# Wigner's estimate near a flat triangle

## 1. The estimate

Angular momenta are in units of $\hbar$. Write the square of a 3j symbol as

$$w=\begin{pmatrix}j_1&j_2&j_3\\ m_1&m_2&m_3\end{pmatrix}^2,\qquad m_1+m_2+m_3=0 .$$

The squared Clebsch–Gordan coefficient $C^2=\langle j_1m_1\,j_2m_2|j_3,-m_3\rangle^2=(2j_3+1)\,w$ is the probability of finding total angular momentum $j_3$ in the product state. Phase conventions drop out of these squares.

Wigner's estimate starts from the vector model. Three vectors of lengths $L_i=j_i+\tfrac12$ and $z$ components $m_i$ close into a triangle, and the relative azimuth $\varphi$ of the first two is uniformly distributed. Since $\varphi$ and $-\varphi$ give the same $L_3$, take $0\le\varphi\le\pi$. The projections on the $xy$ plane have lengths $\rho_i=\sqrt{L_i^2-m_i^2}$, so

$$L_3^2=\rho_1^2+\rho_2^2+2\rho_1\rho_2\cos\varphi+(m_1+m_2)^2,\qquad A=\tfrac12\rho_1\rho_2\sin\varphi ,$$

where $A$ is the area of the projected triangle. The allowed region is the range of $L_3$ in which $A>0$.

> **Predict.** Is the probability density of $L_3$ larger where $A/L_3$ is large or where it is small?

Differentiation gives $|dL_3/d\varphi|=(2/L_3)\,A$. Where $A/L_3$ is small, $L_3$ changes slowly with $\varphi$ and probability accumulates:

$$P(L_3)=\frac1\pi\left|\frac{d\varphi}{dL_3}\right|=\frac{L_3}{2\pi A}.$$

Give each $j_3$ a cell of unit width, and take the density at the centre times that width as the local mean of $C^2$ over neighbouring $j_3$. This is Wigner's estimate:

$$\overline{C^2}\approx\frac{2j_3+1}{4\pi A},\qquad \overline{w}\approx\frac1{4\pi A}. \tag{1}$$

> **Predict.** Reversing all $m_i$ multiplies a 3j symbol by $(-1)^{j_1+j_2+j_3}$. What becomes of (1) when every $m_i$ is zero?

The symbols with odd $j_1+j_2+j_3$ vanish. Each remaining one collects the probability of a cell of width two, so its square is estimated by

$$w_{\rm W}=\frac1{2\pi A}. \tag{2}$$

## 2. Where the assumption enters

Replacing the probability in a cell by the central density times the width assumes that the density changes little across the cell, as it does when $A$ and $L_3$ both change little. To examine this assumption, take from here on all $m_i=0$ and integer $j_i$ that obey the triangle rule and have an even sum.

The triangle now lies in the $xy$ plane, and Heron's formula gives

$$A=\sqrt{x_0x_1x_2x_3},\qquad x_0=\tfrac12(L_1+L_2+L_3),\qquad x_i=x_0-L_i .$$

Introduce the non-negative integers $g=\tfrac12(j_1+j_2+j_3)$ and $n_i=g-j_i$, which satisfy $n_1+n_2+n_3=g$. Then

$$x_0=g+\tfrac34,\qquad x_i=n_i+\tfrac14\quad(i=1,2,3).$$

A step of two in $j_3$ changes each of the four Heron factors by $\pm1$. Each factor, and hence both $A$ and $L_3=x_1+x_2$, changes by a small fraction of itself if

$$x_a\gg1\qquad(a=0,1,2,3).$$

This is the assumption to be dropped. Large $j_i$ do not guarantee it: for $j_3=j_1+j_2$ we have $x_3=\tfrac14$ however large $j_1$ and $j_2$ are. Call a triangle with some $n_i=0$ an *edge* triangle.

> **Predict.** Suppose we stay within the vector model and average the density over the cell. Does the estimate go up or down?

Let one factor $x>\tfrac12$ vary, and hold the others and $L_3$ fixed, as is appropriate when they are much larger. The density is proportional to $x^{-1/2}$, and a Taylor expansion about the centre of the cell gives

$$\int_{x-1/2}^{x+1/2}\frac{dy}{\sqrt y}=\frac1{\sqrt x}\left(1+\frac1{32x^2}+\dots\right). \tag{3}$$

Cell averaging raises the estimate. The next two sections test this prediction against the 3j symbol itself.

## 3. Dropping the assumption

For zero projections and an even sum, Racah's formula reduces to

$$w=\frac{(2n_1)!\,(2n_2)!\,(2n_3)!}{(2g+1)!}\left[\frac{g!}{n_1!\,n_2!\,n_3!}\right]^2 .$$

Legendre's duplication formula for the gamma function gives

$$\frac{(2n)!}{(n!)^2}=\frac{4^n}{\sqrt\pi}\,\frac{\Gamma(n+\frac12)}{\Gamma(n+1)},\qquad \frac{(g!)^2}{(2g+1)!}=\frac{\sqrt\pi}{2^{2g+1}}\,\frac{\Gamma(g+1)}{\Gamma(g+\frac32)} .$$

> **Predict.** Rewrite both gamma ratios in terms of the Heron factors. Does $x_0$ enter differently from the other three?

It enters in the same way: each ratio becomes $\Gamma(x_a+\frac14)/\Gamma(x_a+\frac34)$. The powers of 4 cancel because $n_1+n_2+n_3=g$, and the remaining constants combine to $1/(2\pi)$. Multiplying and dividing by $A$ gives

$$w=\frac{R}{2\pi A},\qquad R=\prod_{a=0}^3G(x_a),\qquad G(x)=\sqrt x\,\frac{\Gamma(x+\frac14)}{\Gamma(x+\frac34)}. \tag{4}$$

No condition on the size of the $x_a$ was used. Stirling's formula gives $G\to1$ as $x\to\infty$, so (4) proves (2) in the limit where all four factors are large. The assumption of section 2 amounts to replacing $G$ by 1 four times.

## 4. The first correction

> **Predict.** Does $G$ approach 1 from above, as (3) suggests, or from below? Is the leading deviation of order $1/x$ or $1/x^2$?

Use Gauss's integral for the digamma function $\psi=\Gamma'/\Gamma$, valid for positive $\alpha$ and $\beta$:

$$\psi(\beta)-\psi(\alpha)=\int_0^\infty\frac{e^{-\alpha t}-e^{-\beta t}}{1-e^{-t}}\,dt .$$

Set $\alpha=x+\frac14$ and $\beta=x+\frac34$. Since $(e^{-t/4}-e^{-3t/4})/(1-e^{-t})=\frac12\operatorname{sech}(t/4)$ and $1/x=\int_0^\infty e^{-xt}dt$,

$$\frac{d\ln G}{dx}=\frac1{2x}+\psi(x+\tfrac14)-\psi(x+\tfrac34)=\frac12\int_0^\infty e^{-xt}\left(1-\operatorname{sech}\frac t4\right)dt .$$

The integrand is positive, so $G$ increases towards 1 from below. Integrating from $x$ to infinity gives

$$\ln G(x)=-\int_0^\infty e^{-xt}\,\frac{1-\operatorname{sech}(t/4)}{2t}\,dt . \tag{5}$$

For $u>0$,

$$\frac{u^2}2-\frac{5u^4}{24}<1-\operatorname{sech}u<\frac{u^2}2 .$$

The upper bound follows by integrating $\operatorname{sech}u\tanh u<u$. The lower one follows from $\cosh u>1+u^2/2+u^4/24$, because the product of this polynomial with $1-u^2/2+5u^4/24$ is $1+u^6/12+5u^8/576>1$.

Put $u=t/4$, insert the bounds in (5), and use $\int_0^\infty t^ne^{-xt}dt=n!/x^{n+1}$:

$$-\frac1{64x^2}<\ln G(x)<-\frac1{64x^2}+\frac5{2048x^4}.$$

Adding the four logarithms gives the first correction $\varepsilon$ with a bound on the remainder $r$:

$$\boxed{\,w=\frac{e^{-\varepsilon+r}}{2\pi A},\qquad \varepsilon=\frac1{64}\sum_{a=0}^3\frac1{x_a^2},\qquad 0<r<\frac5{2048}\sum_{a=0}^3\frac1{x_a^4}\,} \tag{6}$$

There is no term of order $1/x$, and since $R<1$, estimate (2) is too large. The cell average (3) has the wrong sign and twice the magnitude of the true correction, so averaging the classical density does not repair the estimate.

Away from the edge, $x_i\ge\frac54$ and $x_0\ge\frac{15}4$. Hence $\varepsilon$ is at most 0.0311 and $r$ is less than 0.00301 for every such triangle.

> **Predict.** Can (6) be trusted on the edge, where $x=\frac14$?

There the correction from one factor is $\frac14$, while the bound on its remainder is $\frac58$, larger than the correction itself. Equation (4) gives the value directly:

$$G(\tfrac14)=\frac{\sqrt\pi}2 .$$

This equals 0.8862, whereas the first correction gives $e^{-1/4}$, or 0.7788. The correction overshoots, so an edge factor has to be taken from (4).

The Heron factor $x$ is varied continuously in the figure, which compares the exact $G(x)$ with the first correction $e^{-1/(64x^2)}$ and with Wigner's value 1. On the edge, $x=\frac14$, the exact value lies about midway between the two approximations, so the correction gains almost nothing. At the next allowed value, $x=\frac54$, the two curves already nearly coincide, at 0.9908 and 0.9900 respectively, and from there both approach 1 from below.

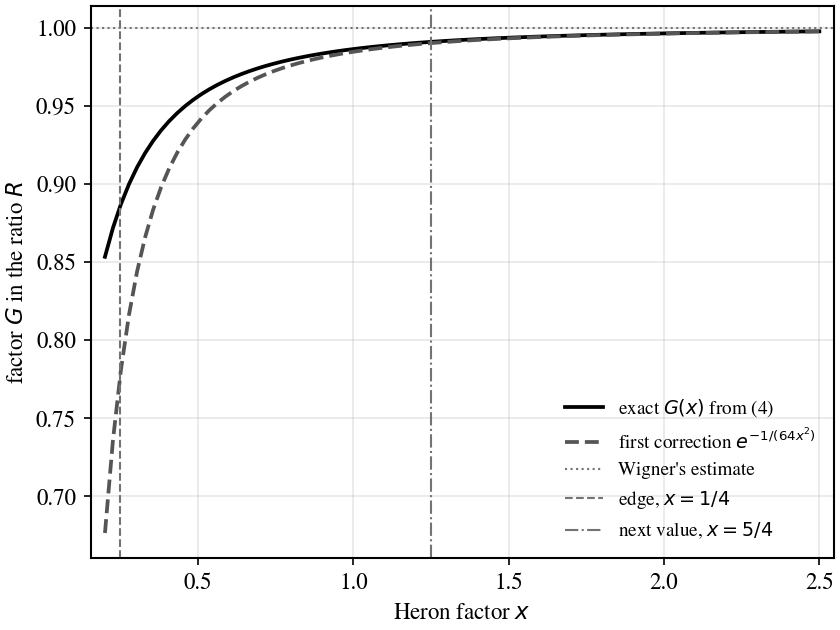

## 5. Two touching spheres

Take two touching polystyrene spheres of diameter 2 μm, so that the distance $d$ between their centres equals the diameter. Model the field as a scalar wave with time factor $e^{-i\omega t}$ and wavelength $\lambda$ of 532 nm in the surrounding medium. With $k=2\pi/\lambda$, the product $kd$ is 23.62.

The second centre lies at $+d$ on the $z$ axis through the first. Let $(r_1,\theta_1)$ and $(r_2,\theta_2)$ be polar coordinates about the two centres. Write $P_\ell$ for Legendre polynomials, $\mathrm j_\ell$ for spherical Bessel functions and $h_\ell$ for outgoing spherical Hankel functions. For $r_2<d$, which includes the surface of the second sphere, the scalar addition theorem for axially symmetric waves reads

$$h_\ell(kr_1)P_\ell(\cos\theta_1)=\sum_{\ell'}T_{\ell\ell'}\,\mathrm j_{\ell'}(kr_2)P_{\ell'}(\cos\theta_2),$$

$$T_{\ell\ell'}=(2\ell'+1)\sum_p i^{\,\ell'+p-\ell}\,(2p+1)\begin{pmatrix}\ell&\ell'&p\\0&0&0\end{pmatrix}^2h_p(kd).$$

The translation coefficients $T_{\ell\ell'}$ depend on the spheres through $kd$ and contain no optical property of polystyrene.

Consider the diagonal coefficients, $\ell'=\ell$. The nonzero terms have $p=2q$ with $q=0,\dots,\ell$, and their Heron factors are

$$x_0=\ell+q+\tfrac34,\qquad x_1=x_2=q+\tfrac14,\qquad x_3=\ell-q+\tfrac14 .$$

With $R_q$ the ratio $R$ of (4) for the term $q$,

$$T_{\ell\ell}=(2\ell+1)\sum_{q=0}^{\ell}(-1)^q\,W_qR_q\,h_{2q}(kd),\qquad W_q=\frac{4q+1}{2\pi A}=\frac2{\pi\sqrt{x_0x_3}} . \tag{7}$$

Wigner's estimate sets every $R_q$ to 1.

> **Predict.** Which terms of (7) lie on the edge, and which has the smaller $R_q$?

The term $q=\ell$ has one edge factor, $\sqrt\pi/2$. The term $q=0$ has two, whose product is $\pi/4$, and so it has the smaller ratio. The table takes $\ell=12$, the integer nearest to $k$ times the sphere radius, which is 11.8.

| $p$ | $x_1=x_2$ | $x_3$ | $R$ from (4) | $e^{-\varepsilon}$ from (6) |
|---|---|---|---|---|
| 0 | 1/4 | 49/4 | 0.78524 | 0.60641 |
| 2 | 5/4 | 45/4 | 0.98155 | 0.98000 |
| 12 | 25/4 | 25/4 | 0.99876 | 0.99876 |
| 22 | 45/4 | 5/4 | 0.99056 | 0.98978 |
| 24 | 49/4 | 1/4 | 0.88602 | 0.77862 |

For the equilateral triangle, $p=12$, the squared symbol lies 0.124 % below Wigner's estimate. For $p=24$ it lies 11.4 % below.

> **Predict.** Two of the $\ell+1$ terms in (7) are edge terms. Which improves the sum more: the first correction in every factor, or the right value in the edge factors?

Compare four approximations $\tilde T$ to (7):

- (a) Wigner's estimate, with $G=1$ in every factor.
- (b) The first correction, $G=e^{-1/(64x^2)}$, in every factor.
- (c) $G=\sqrt\pi/2$ at $x=\frac14$ and $G=1$ elsewhere.
- (d) $G=\sqrt\pi/2$ at $x=\frac14$ and the first correction elsewhere.

The last four columns give the relative error $|\tilde T/T_{\ell\ell}-1|$ in percent.

| $\ell$ | modulus of $T_{\ell\ell}$ | (a) | (b) | (c) | (d) |
|---|---|---|---|---|---|
| 4 | 0.320 | 7.91 | 6.56 | 0.858 | 0.0501 |
| 8 | 0.263 | 16.1 | 14.4 | 0.432 | 0.0397 |
| 12 | 0.524 | 12.6 | 12.0 | 0.467 | 0.0419 |
| 16 | 40.5 | 14.0 | 13.3 | 0.0929 | 0.00948 |
| 20 | 1.12 × 10⁵ | 13.5 | 12.8 | 0.0465 | 0.00479 |

In every row Wigner's estimate is off by between a twentieth and a quarter. Applying the first correction to every factor leaves an error above a twentieth, because it overshoots on the edge. Mending the edge factors brings the error below a fiftieth, so they account for most of it. The first correction in the remaining factors then reduces it to less than one part in a thousand.

## 6. Large multipole order

> **Predict.** Let $\ell\to\infty$ at fixed $kd$. Does the error of Wigner's estimate tend to zero?

At fixed positive argument, $|h_p|$ increases with $p$, a consequence of Nicholson's integral. The weights $W_qR_q$ are the probabilities $C^2$ of section 1 and add up to 1. The terms with $q<\ell$ in the sum in (7) therefore contribute at most $|h_{2\ell-2}(kd)|$ in modulus.

The large-order form $|h_p(kd)|\sim(2p-1)!!/(kd)^{p+1}$ gives

$$\left|\frac{h_{2\ell-2}(kd)}{h_{2\ell}(kd)}\right|\sim\frac{(kd)^2}{(4\ell-1)(4\ell-3)} .$$

The last term has $W_\ell=4/\big(\pi\sqrt{2\ell+3/4}\big)$ and $R_\ell\to\sqrt\pi/2$. Relative to it, all the other terms together are thus $O(\ell^{-3/2})$. The same holds in the four approximate sums: their weights are at most $W_q$, and $W_q\le(16/\pi^2)\,W_qR_q$ because $G\ge\sqrt\pi/2$ for $x\ge\frac14$.

The ratio of the sums therefore tends to the ratio of their last terms:

$$\frac{\tilde T}{T_{\ell\ell}}\to\frac2{\sqrt\pi}\ \ \text{(a)},\qquad \frac{\tilde T}{T_{\ell\ell}}\to\frac{2e^{-1/4}}{\sqrt\pi}\ \ \text{(b)},\qquad \frac{\tilde T}{T_{\ell\ell}}\to1\ \ \text{(c), (d)} .$$

In this limit Wigner's estimate makes the translation coefficient 12.8 % too large, and the first correction applied to every factor makes it 12.1 % too small. The growth of $h_p$ with $p$ selects the edge triangle $p=2\ell$, whose factor $x_3=\frac14$ violates the assumption $x_a\gg1$ at every order $\ell$.